\section*{Reading a diffusion coefficient and a surface rate from a spinning etched disc}

A flat disc of a model compound semiconductor rotates in a dilute bromine solution. Five etch rates are given below. From them you will infer the diffusion coefficient $D$ of the reactant and the rate constant $k$ of the surface reaction, together with their uncertainties. At each stop, write down your prediction before reading on.

\subsection*{1. The model and its conventions}

The disc is large enough for its edge to be ignored, the liquid is deep and at rest far away, and the flow is steady and laminar. The angular speed is $\omega=2\pi f$, with $f$ in revolutions per second, and $z$ is the distance from the surface into the liquid. The kinematic viscosity is $\nu$ and the Schmidt number is $\mathrm{Sc}=\nu/D$.

The reactant has number density $c_b$ far from the disc and $c_s$ at its surface. It is neither made nor consumed within the liquid. The solid consumes $N$ reactant molecules per unit volume removed, so a flux $J$ towards the surface gives the etch rate $v=J/N$. The surface reaction is first order, $J=kc_s$, with the same $k$ everywhere on the disc and at every speed. The recession of the surface and any effect of dissolved products on the flow are left out.

\subsection*{2. How fast does the liquid bring reactant?}

Von K\'arm\'an's solution for this flow has radial velocity $v_r=r\omega F(\eta)$, with $\eta=z\sqrt{\omega/\nu}$. Near the disc $F\approx a\eta$, where $a=0.51023$ is taken as given from the numerical solution of his boundary-value problem.

\paragraph{Predict.} The radial velocity grows with $r$. Does the supply of reactant also depend on $r$?

\medskip
Continuity requires $\partial v_z/\partial z=-(1/r)\,\partial(rv_r)/\partial r=-2\omega F$. Integration from the surface gives
\begin{equation}
v_z=-Az^2,\qquad A=a\,\omega^{3/2}\nu^{-1/2}.
\label{eq:flow}
\end{equation}
The axial velocity does not contain $r$. With uniform conditions at the surface and far away, a concentration $c(z)$ therefore satisfies the full transport equation: the radial term $v_r\,\partial c/\partial r$ vanishes. What remains is
\begin{equation}
D\,\frac{d^2c}{dz^2}=-Az^2\frac{dc}{dz},
\qquad
\frac{dc}{dz}=c'(0)\,e^{-Az^3/(3D)} .
\label{eq:profile}
\end{equation}
The near-surface form of $v_z$ suffices in the limit of high $\mathrm{Sc}$, where the concentration layer is thin compared with the flow layer. Integrating the gradient from $0$ to $\infty$ gives
\begin{equation}
c_b-c_s=c'(0)\,\Gamma\!\left(\tfrac43\right)\left(\frac{3D}{A}\right)^{1/3}.
\end{equation}
Since $J=Dc'(0)$, the flux is $J=k_L(c_b-c_s)$ with
\begin{equation}
k_L=C D^{2/3}\nu^{-1/6}\omega^{1/2},
\qquad
C=\frac{(a/3)^{1/3}}{\Gamma(4/3)}=0.620.
\label{eq:levich}
\end{equation}
If the surface consumes reactant so fast that $c_s\to0$, the etch rate becomes the Levich rate
\begin{equation}
v_L=C D^{2/3}\nu^{-1/6}\omega^{1/2}\,\frac{c_b}{N},
\label{eq:rate}
\end{equation}
which is independent of radius.

\subsection*{3. The data}

The following values were made for this exercise and rounded as data are. Each etch rate has an independent relative standard error $\rho=1\,\%$. The bulk density is $c_b=6 \times 10^{18}$ cm$^{-3}$, with an independent relative standard error of 2\,\%. The model uses the assumed values $N=6 \times 10^{22}$ cm$^{-3}$ and $\nu=10^{-6}$ m$^2$/s, both treated as free of error. The last column is $v/\sqrt{\omega}$ divided by its value in the first row.

\begin{center}
\begin{tabular}{ccc}
$f$ (s$^{-1}$) & $v$ (nm/s) & relative $v/\sqrt{\omega}$\\ \hline
2 & 2.23 & 1.000\\
4 & 2.97 & 0.942\\
9 & 4.14 & 0.875\\
16 & 5.24 & 0.831\\
25 & 6.09 & 0.772
\end{tabular}
\end{center}

\paragraph{Predict.} What would the last column look like if equation~\eqref{eq:rate} described every row? What does its actual trend suggest?

\medskip
It would be constant within the errors. Instead it falls from row to row. Faster rotation improves the supply, but the rate constant $k$ of the surface reaction stays the same. Its finite value must enter the analysis.

\subsection*{4. A straight line from two resistances}

Equate supply and consumption: $k_L(c_b-c_s)=kc_s$. Hence $c_s=c_bk_L/(k+k_L)$, and
\begin{equation}
\frac1v=\frac{N}{c_b}\left(\frac1k+\frac1{k_L}\right)
=\alpha+\beta x,\qquad x=\omega^{-1/2},
\label{eq:line}
\end{equation}
with
\begin{equation}
\alpha=\frac{N}{c_bk},\qquad
\beta=\frac{N\nu^{1/6}}{c_bCD^{2/3}} .
\end{equation}

\paragraph{Predict.} Which feature of the line gives $D$, and which gives $k$?

\medskip
The slope gives $D$ and the intercept gives $k$:
\begin{equation}
D=\nu^{1/4}\left(\frac{N}{Cc_b\beta}\right)^{3/2},
\qquad k=\frac{N}{c_b\alpha}.
\label{eq:inverse}
\end{equation}
The intercept is the limit $\omega\to\infty$, in which transport offers no resistance.

\subsection*{5. Fitting with the right weights}

Equal relative errors in $v$ make the errors in $1/v$ unequal. Multiplying the line by $v$ removes this difference: $v_i(\alpha+\beta x_i)$ should equal 1, with standard error $\rho$ to first order. So minimize
\begin{equation}
Q(\alpha,\beta)=\sum_i\left[1-v_i(\alpha+\beta x_i)\right]^2 .
\end{equation}
Define $S_{11}=\sum v_i^2$, $S_{12}=\sum v_i^2x_i$, $S_{22}=\sum v_i^2x_i^2$, $T_1=\sum v_i$, $T_2=\sum v_ix_i$ and $\Delta=S_{11}S_{22}-S_{12}^2$. Setting both derivatives of $Q$ to zero yields
\begin{equation}
\alpha=\frac{S_{22}T_1-S_{12}T_2}{\Delta},\qquad
\beta=\frac{S_{11}T_2-S_{12}T_1}{\Delta}.
\label{eq:fit}
\end{equation}
The data give $\alpha=0.0505$ s/nm and $\beta=1.42$ s$^{1/2}$/nm. Equation~\eqref{eq:inverse} then gives
\begin{equation}
D=1.21 \times 10^{-9}\ \mathrm{m^2/s},\qquad
k=0.0198\ \mathrm{cm/s}.
\end{equation}

Does the line fit? For independent errors of the stated size, the expected value of $Q/\rho^2$ at its minimum is, to first order, the number of data minus the number of fitted parameters, here 3. The fit gives 2.36, so the scatter is no larger than the stated errors predict. Forcing $\alpha=0$, which is the pure Levich law, leaves one parameter and an expected value of 4. The result is then 408, more than fifty times that expectation. The data reject pure transport control within this model.

The inverse root of the angular speed, $x=\omega^{-1/2}$, is varied in the plot of $1/v$, with the bulk density held at $c_b=6 \times 10^{18}$ cm$^{-3}$. The five measured points follow the two-parameter line, which meets the vertical axis at $\alpha=0.0505$ s/nm. The pure Levich line, forced through the origin, is too steep: it passes above the point for the slowest rotation and below the point for the fastest.

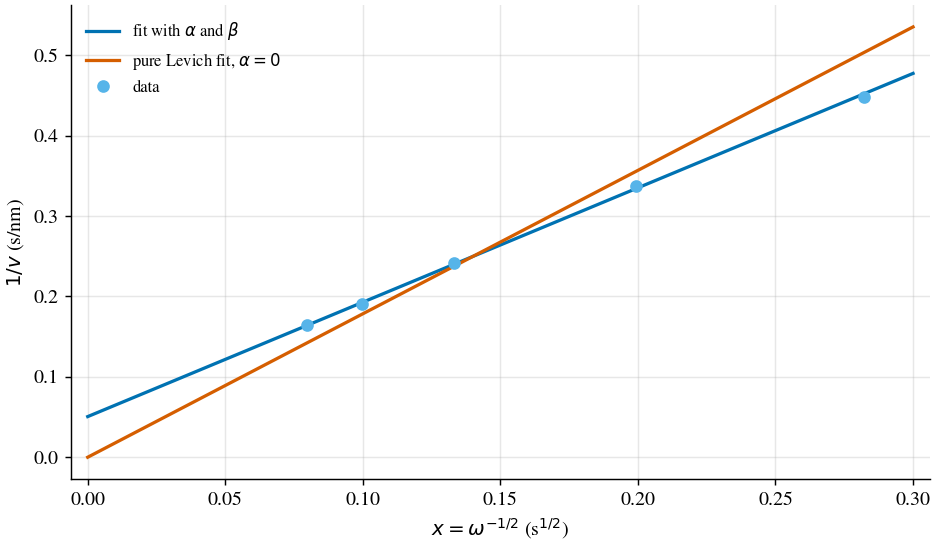

\subsection*{6. How data errors reach the answer}

Let $v_i=v_i^0(1+e_i)$, where the error-free $v_i^0$ lie on the line and the independent $e_i$ have mean zero and standard deviation $\rho$. If the fitted parameters deviate by $\delta\alpha$ and $\delta\beta$ from their true values, each bracket in $Q$ becomes, to first order,
\begin{equation}
-\left[e_i+v_i^0(\delta\alpha+x_i\,\delta\beta)\right].
\end{equation}
This is a linear least-squares problem for $\delta\alpha$ and $\delta\beta$. Let $M$ be the matrix with rows $(v_i^0,\;v_i^0x_i)$. The solution is $-(M^{T}M)^{-1}M^{T}e$, and its covariance matrix is $\rho^2(M^{T}M)^{-1}$. Written out, with the measured rates used to evaluate the sums,
\begin{equation}
\sigma_\alpha^2=\rho^2\frac{S_{22}}{\Delta},\qquad
\sigma_\beta^2=\rho^2\frac{S_{11}}{\Delta},\qquad
\mathrm{cov}(\alpha,\beta)=-\rho^2\frac{S_{12}}{\Delta}.
\label{eq:cov}
\end{equation}
The relative errors are 5.0\,\% for $\alpha$ and 1.4\,\% for $\beta$.

\paragraph{Predict.} Suppose $c_b$ is really 1\,\% higher than stated. By how much must the inferred $D$ and $k$ change?

\medskip
Take logarithms of equation~\eqref{eq:inverse} and differentiate at fixed $N$ and $\nu$:
\begin{equation}
\frac{\delta D}{D}=-\frac32\left(\frac{\delta c_b}{c_b}+\frac{\delta\beta}{\beta}\right),
\qquad
\frac{\delta k}{k}=-\frac{\delta c_b}{c_b}-\frac{\delta\alpha}{\alpha}.
\end{equation}
To first order, $D$ falls by 1.5\,\% and $k$ by 1\,\%. Since the errors of $c_b$ and of the rates are independent, their contributions add in quadrature. The relative standard errors are 3.6\,\% for $D$ and 5.4\,\% for $k$.

\subsection*{7. A bias that repeated runs cannot average away}

The inversion used the limit of high $\mathrm{Sc}$. The inferred $D$ gives $\mathrm{Sc}=829$, which is finite, so the leading correction can be calculated.

\paragraph{Predict.} Does this correction bend the straight line?

\medskip
Von K\'arm\'an's radial equation is $F''=F^2-G^2+HF'$, where $G$ is the scaled azimuthal velocity and $H=v_z/\sqrt{\nu\omega}$. At the disc $F=H=0$ and $G=1$, so $F''(0)=-1$. With $H'=-2F$,
\begin{equation}
H=-a\eta^2+\frac{\eta^3}{3}+\cdots .
\end{equation}
The concentration gradient is proportional to $\exp(\mathrm{Sc}\int_0^\eta H\,d\eta')$. Expanding the contribution of the cubic term to first order multiplies the integral of the gradient by $1+\kappa\,\mathrm{Sc}^{-1/3}$, where
\begin{equation}
\kappa=\frac{1}{36}\left(\frac3a\right)^{4/3}
\frac{\Gamma(5/3)}{\Gamma(4/3)}=0.298.
\end{equation}
Thus $k_L$ is divided by this factor. The factor does not contain $\omega$, so the line stays straight and its intercept still gives the same $k$. To reproduce the measured slope, $D$ must rise by the fraction $\tfrac32\kappa\,\mathrm{Sc}^{-1/3}$, which is 4.8\,\%. This shift exceeds the standard error of $D$. The corrected value, to first order in $\mathrm{Sc}^{-1/3}$, is
\begin{equation}
D=1.26 \times 10^{-9}\ \mathrm{m^2/s}.
\end{equation}

\subsection*{8. Last stop: where do the two resistances match?}

\paragraph{Predict.} At which speed would $k_L=k$, and does the answer require $c_b$ or $N$?

\medskip
Equality of the two terms in equation~\eqref{eq:line} gives
\begin{equation}
\omega_*=\left(\frac{\beta}{\alpha}\right)^2 .
\end{equation}
Both $c_b$ and $N$ cancel. The model gives $f_*=\omega_*/(2\pi)=126$ s$^{-1}$, above the highest speed in the table, so this is an extrapolation that presumes laminar flow at that speed. Its relative error follows from
\begin{equation}
\left(\frac{\sigma_{\omega_*}}{\omega_*}\right)^2
=4\left[\frac{\sigma_\alpha^2}{\alpha^2}
+\frac{\sigma_\beta^2}{\beta^2}
-\frac{2\,\mathrm{cov}(\alpha,\beta)}{\alpha\beta}\right].
\end{equation}
The covariance is negative, so its term increases the error, which comes to 13\,\%. At $\omega_*$ the surface concentration is $c_b/2$, and the etch rate is half the Levich rate at that speed.